# Daimon rotation of forward-focusing peaks

Circularly polarised light gives a photoelectron wave a phase $e^{iM\phi}$ about the light axis. This phase displaces the forward-focusing peak of a neighbouring atom in azimuth, in opposite senses for the two helicities. This page derives the displacement, averages it over a filled subshell, and applies it to W 4f electrons focused by an O atom on W(110).

## Premises and conventions

1. The $z$ axis is the propagation direction of the light. Polar angle $\theta$ and azimuth $\phi$ refer to it, with $\phi$ counted positive in the right-handed sense about $+z$. The time factor is $e^{-i\omega t}$.
2. Helicity $\sigma=\pm1$ corresponds to the dipole operator $x\pm iy=r\sin\theta\,e^{\pm i\phi}$.
3. The initial level is a filled subshell of orbital quantum number $l$. All its orbitals $m$ have the same radial function, spin is conserved, and the intensities of its spin-orbit components are added.
4. The channel $L=l+1$ is kept and the channel $L=l-1$ is left out.
5. One atom at distance $R$, in the direction $(\theta,\phi_R)$ with $\sin\theta\neq0$, scatters the wave once. Its potential is spherical and its scattering amplitude is $f$.
6. The electron has wave number $k$ on its whole path, so there is no refraction at the surface.
7. Results are taken to leading order in $1/R$ at fixed $k$ and $\theta$.

The position of the peak is sought on the circle of constant $\theta$ that passes through the atomic direction. We write $\delta=\phi-\phi_R$.

## Step 1: the wave that reaches the atom

Far from the emitter, the wave with quantum numbers $L,M$ is

$$\psi_M(\mathbf r)\propto Y_{LM}(\theta,\phi)\,\frac{e^{ikr}}{r}.$$

The emitter's scattering phase shift depends on $L$, so it is a common factor for all $M$ and drops out of the intensities.

The $\theta$ dependence of $Y_{LM}$ is real. The phase is therefore $S=kr+M\phi$, up to a constant, and the local wave vector at the atom is

$$\mathbf q=\nabla S=k\,\hat{\mathbf r}+\frac{M}{R\sin\theta}\,\hat{\boldsymbol\phi}.$$

Its component in the $xy$ plane has a part $k\sin\theta$ pointing away from the axis and a part $M/(R\sin\theta)$ along $\hat{\boldsymbol\phi}$. The azimuth of $\mathbf q$ thus differs from $\phi_R$ by $\delta_M$, where

$$\tan\delta_M=\frac{M}{kR\sin^2\theta},\qquad \delta_M\simeq\frac{M}{kR\sin^2\theta}.$$

One factor $\sin\theta$ comes from the azimuthal gradient. The other converts a tilt of the ray into a change of azimuth.

To leading order the wave is plane across the scatterer, with direction $\hat{\mathbf q}$. Since the potential is spherical, $f$ depends on the angle between the outgoing direction and $\hat{\mathbf q}$. On our circle it is therefore an even function of $\delta-\delta_M$ to this order.

## Step 2: interference with the direct wave

The scattered wave starts at the atom with amplitude $Y_{LM}(\theta,\phi_R)\,e^{ikR}/R$. In the far field it carries the factor $e^{-i\mathbf k\cdot\mathbf R}$. On our circle the direct and scattered waves contain the same $|Y_{LM}|$, so their ratio is

$$\frac{\psi_{\rm sc}}{\psi_{\rm dir}}=\frac fR\,e^{i\Phi_M},\qquad \Phi_M=kR(1-\cos\gamma)-M\delta.$$

Here $\gamma$ is the angle between the outgoing direction and $\mathbf R$. Both directions have polar angle $\theta$, hence $\cos\gamma=\cos^2\theta+\sin^2\theta\cos\delta$ and

$$\Phi_M=a(1-\cos\delta)-M\delta,\qquad a=kR\sin^2\theta .$$

For $\delta$ of order $1/R$, $1-\cos\delta\simeq\delta^2/2$. Completing the square gives

$$\Phi_M\simeq\frac a2(\delta-\delta_M)^2-\frac{M^2}{2a},\qquad \delta_M=\frac Ma .$$

The phase is stationary at the azimuth found in step 1. The constant $M^2/(2a)$ vanishes as $1/R$ and is dropped.

We still have to show that this point is a maximum. With $x=\delta-\delta_M$, the intensity relative to the direct wave is

$$1+\frac2R\,\mathrm{Re}\!\left[f\,e^{iax^2/2}\right]+\frac{|f|^2}{R^2}\simeq C-k\sin^2\theta\;\mathrm{Im}f(0)\;x^2,$$

where $C$ does not depend on $x$. The factor $R$ in $a$ cancels the $1/R$ of the scattered wave. The angular variation of $f$ lacks this factor, so it changes the coefficient of $x^2$ by terms that vanish as $1/R$.

The optical theorem gives $\mathrm{Im}f(0)=k\sigma_{\rm tot}/4\pi>0$, with $\sigma_{\rm tot}$ the total cross-section. The intensity is therefore a maximum at $\delta=\delta_M$.

## Step 3: sum over the filled subshell

Different initial orbitals contribute incoherently. Let $W_M$ be the direct intensity of the component $M$ at polar angle $\theta$. It does not depend on azimuth, and the coefficient of $x^2$ above is the same for all $M$. The sum is

$$I(\delta)=\sum_M W_M\left[C-k\sin^2\theta\,\mathrm{Im}f(0)\,(\delta-\delta_M)^2\right].$$

Setting $dI/d\delta=0$ gives $\sum_M W_M(\delta-\delta_M)=0$, so the peak is displaced by

$$\Delta\phi=\frac{m^*(\theta)}{kR\sin^2\theta},\qquad m^*(\theta)=\frac{\sum_M M\,W_M}{\sum_M W_M}.$$

## Step 4: the weights

Take $\sigma=+1$. The standard recurrence for spherical harmonics with the Condon–Shortley phase reads

$$\sin\theta\,e^{i\phi}Y_{lm}=-\sqrt{\frac{(l+m+1)(l+m+2)}{(2l+1)(2l+3)}}\,Y_{l+1,m+1}+\sqrt{\frac{(l-m)(l-m-1)}{(2l-1)(2l+1)}}\,Y_{l-1,m+1}.$$

For $l=0$ the second term is absent. We keep the first term and put $M=m+1$:

$$W_M\propto(l+M)(l+M+1)\,|Y_{LM}(\theta)|^2=\left[M^2+(2l+1)M+l(l+1)\right]|Y_{LM}(\theta)|^2 .$$

The bracket vanishes at $M=-l$ and $M=-l-1$, the two values that no initial orbital reaches. The sums may therefore run over all $M$ from $-L$ to $L$. Because $|Y_{L,-M}|=|Y_{LM}|$, odd powers of $M$ cancel. Two sums remain:

$$S_0=\sum_M|Y_{LM}|^2,\qquad S_2=\sum_M M^2|Y_{LM}|^2 .$$

Both follow from the addition theorem for two directions with equal $\theta$ and azimuth difference $\delta$:

$$\sum_M|Y_{LM}(\theta)|^2e^{iM\delta}=\frac{2L+1}{4\pi}\,P_L(\cos^2\theta+\sin^2\theta\cos\delta).$$

At $\delta=0$ this gives $S_0=(2L+1)/4\pi$. Applying $-d^2/d\delta^2$ at $\delta=0$ and using $P_L'(1)=L(L+1)/2$ gives

$$S_2=S_0\,\frac{L(L+1)}2\sin^2\theta .$$

With $L=l+1$ the weighted quantum number becomes

$$m^*=\frac{(2l+1)S_2}{S_2+l(l+1)S_0}=\frac{(l+2)(2l+1)\sin^2\theta}{2l+(l+2)\sin^2\theta}.$$

For $\sigma=-1$ the same steps hold with $M$ replaced by $-M$, so $m^*$ changes sign.

## Result

With $m^*$ denoting the positive expression above, the peak rotates by

$$\boxed{\Delta\phi_\sigma=\sigma\,\frac{m^*(\theta)}{kR\sin^2\theta}=\sigma\,\frac{(l+2)(2l+1)}{kR\left[2l+(l+2)\sin^2\theta\right]}}$$

- **s level.** For $l=0$, $m^*=1$ at every $\theta$ allowed by the premises, and $\Delta\phi_\sigma=\sigma/(kR\sin^2\theta)$.
- **f level.** For $l=3$, $m^*=5\cdot7\sin^2\theta/(6+5\sin^2\theta)$.
- **Sense.** For $\sigma=+1$ the rotation is right-handed about the propagation direction. At normal incidence, an observer who faces the surface from the vacuum looks along $+z$ and sees it as clockwise.
- **Choice of angle.** The result is unchanged by $\theta\to\pi-\theta$, so the acute angle between bond and light axis may be inserted.

The plot below shows the boxed rotation for $\sigma=+1$, multiplied by $kR$ so that neither energy nor distance has to be fixed, against $\theta$ for four initial levels. Every curve falls as the bond turns away from the light axis. The s curve is by far the steepest: it is the highest near the axis, crosses the other three and ends as the lowest, while among the p, d and f levels the rotation grows with $l$ at every angle shown.

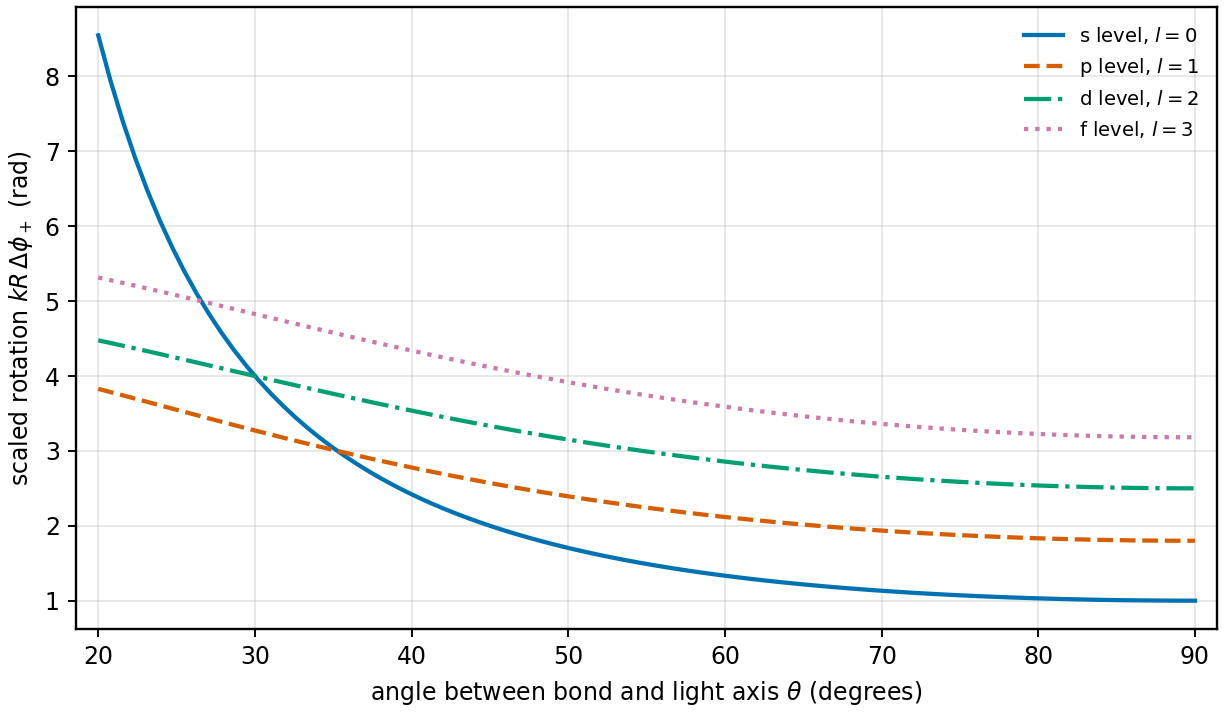

## Why the pair acts as a stereo photograph

Let a viewer stand at $-u\,\hat{\boldsymbol\phi}$ instead of at the emitter, with $\hat{\boldsymbol\phi}$ taken at the atom's azimuth. The atom then lies along $R\hat{\mathbf r}+u\hat{\boldsymbol\phi}$. For small $u/R$ its azimuth has changed by $u/(R\sin\theta)$. This equals $\Delta\phi_\sigma$ if

$$u=\sigma\,\frac{m^*}{k\sin\theta}.$$

The displacement $u$ does not contain $R$. The two patterns therefore show the atom as seen from two viewpoints separated by the baseline

$$b=\frac{2m^*}{k\sin\theta}.$$

The baseline points along $\hat{\boldsymbol\phi}$ and its length depends on $\theta$. The stereo picture thus holds for atoms within a small range of directions, over which $b$ and $\hat{\boldsymbol\phi}$ are nearly constant. The measured azimuths $\phi_\pm$ of one peak give its distance:

$$R=\frac{2m^*}{k\sin^2\theta\,(\phi_+-\phi_-)}.$$

## Illustration: W 4f electrons focused by O on W(110)

Consider a model of an O atom above a W emitter at normal incidence. The assumed distance is $R$ = 2.1 Å and the assumed acute angle between bond and light axis is 50°. The kinetic energy $E$ runs from 200 to 300 eV, with $k=\sqrt{2m_eE}/\hbar$.

The 4f level has $l=3$, and the kept channel is the g wave, $L=4$. At the assumed angle $m^*$ = 2.30, which gives:

| $E$ (eV) | $k$ (Å⁻¹) | $\Delta\phi_+$ (degrees) | $\phi_+-\phi_-$ (degrees) |
|---|---|---|---|
| 200 | 7.25 | 14.8 | 29.5 |
| 250 | 8.10 | 13.2 | 26.4 |
| 300 | 8.87 | 12.0 | 24.1 |

At fixed geometry the rotation falls as $1/\sqrt E$. The stereo baseline at 250 eV is 0.741 Å.

The expansion of $\Phi_M$ in step 2 can be checked at this finite distance, with the far-field form of the emitted wave retained. Assume an isotropic scatterer with purely imaginary $f$. The interference term is then proportional to $-\sum_MW_M\sin\Phi_M$, with the unexpanded $\Phi_M$ of step 2. At 250 eV its maximum nearest the atomic direction lies at 13.1°, which differs from the tabulated rotation by 0.46 percent.